# Choosing the thickness of a pinning layer

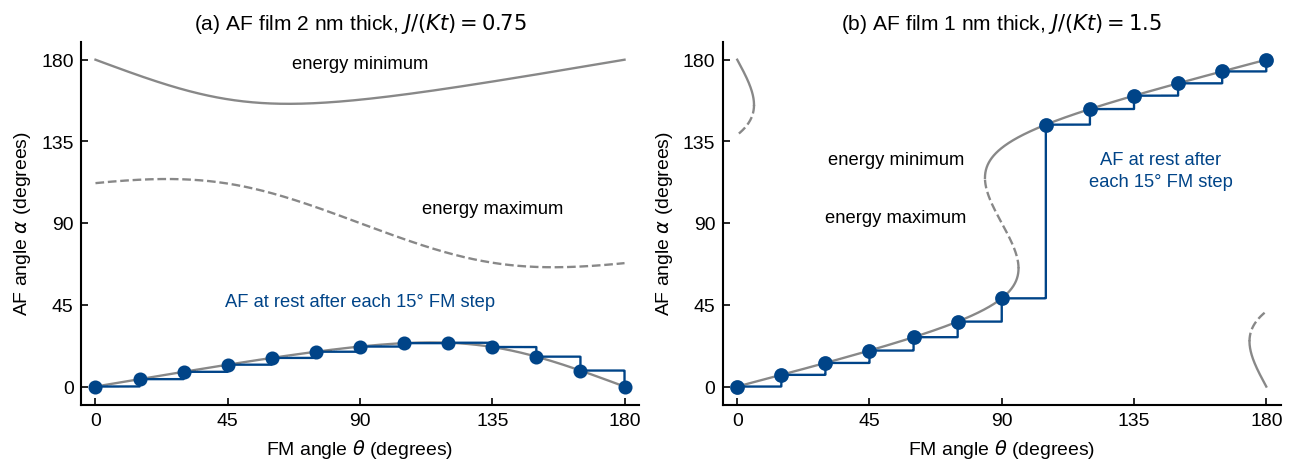

**Need.** An antiferromagnetic (AF) film must return to its original orientation after the ferromagnet (FM) on top of it turns slowly through 180°, close to absolute zero. Choose 1 nm or 2 nm.

**Follow the AF layer.** In this model its order turns rigidly, pulled by the interface coupling $J$ and held by its anisotropy $K$ times its thickness $t$. In panel (b), the lower solid branch folds back just past 90°. The next FM step leaves the layer no minimum nearby, so it jumps and ends reversed. In panel (a), the blue path crests and comes home while the FM is still turning.

**Find the margin.** At the crest the FM stands at right angles to the AF, so its pull is strongest, and the torques balance:

$$J = Kt\,\sin 2\alpha_{\max}$$

Read the crest's height $\alpha_{\max}$, double it and take the sine: about three quarters. The anisotropy can supply at most $Kt$, at 45°, so the film could thin to about $0.75 \times 2 = 1.5$ nm before it fails.

**Choice.** Take 2 nm, with a margin of 0.5 nm. This covers torque, not heat: for rough IrMn-like values and 10 nm grains, holding for ten years at 300 K against a reversed FM takes about 6.7 nm.